# Choosing $M$ for a low-loss grating

A solver describes metal ridges in air by Fourier orders $-M$ to $M$. Which $M$ suits metals with $-\mathrm{Re}\,\varepsilon_2$ from 6 to 9 and $\mathrm{Im}\,\varepsilon_2=0.2$? The calculated norm is the most that the matrix $[1/\varepsilon]^{-1}$ can magnify an input, errors included.

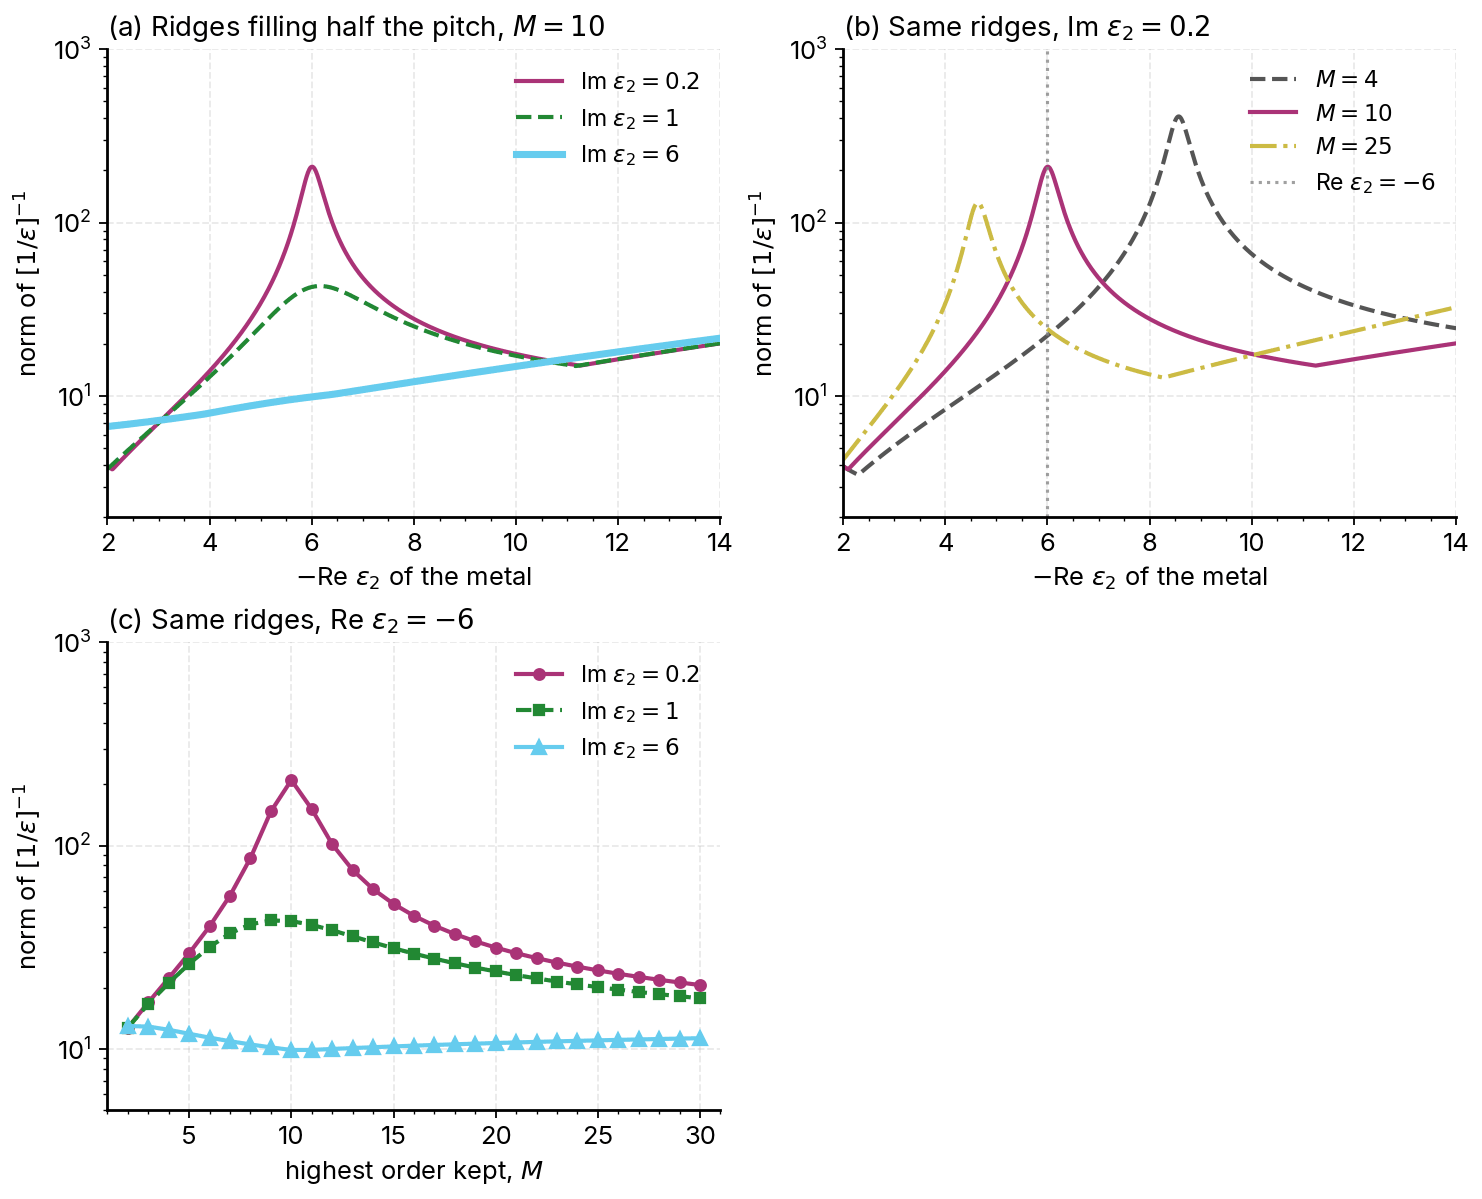

**Ifeoma:** The magenta peak in (a) is a resonance of the metal. No $M$ will remove it, so take the cheapest, $M=4$.

**Tomasz:** I say the solver makes it. In (b), follow the summit from curve to curve. Only $M$ changes.

**Ifeoma:** And the summit moves. A resonance of the metal would stay put. What causes it, then?

**Tomasz:** Cancellation. At the magenta summit, $1/\varepsilon$ is 1 in air and about $-1/6$ in metal. The matrix $[1/\varepsilon]$ merely rescales certain patterns, each by its average of $1/\varepsilon$. With $M=10$, one has $6/7$ of its weight in metal, so its factor is

$$\tfrac17-\tfrac67\cdot\tfrac16=0.$$

Inverting almost zero gives a huge number; the small loss keeps it finite. Changing $M$ changes that weight, moving the summit.

## The choice

**Ifeoma:** So I trace each curve in (b) from 6 to 9. Two have a summit there. The third stays below 30, so I take its $M$.

**Tomasz:** Then repeat the run with neighbouring $M$. Low magnification alone doesn't prove convergence.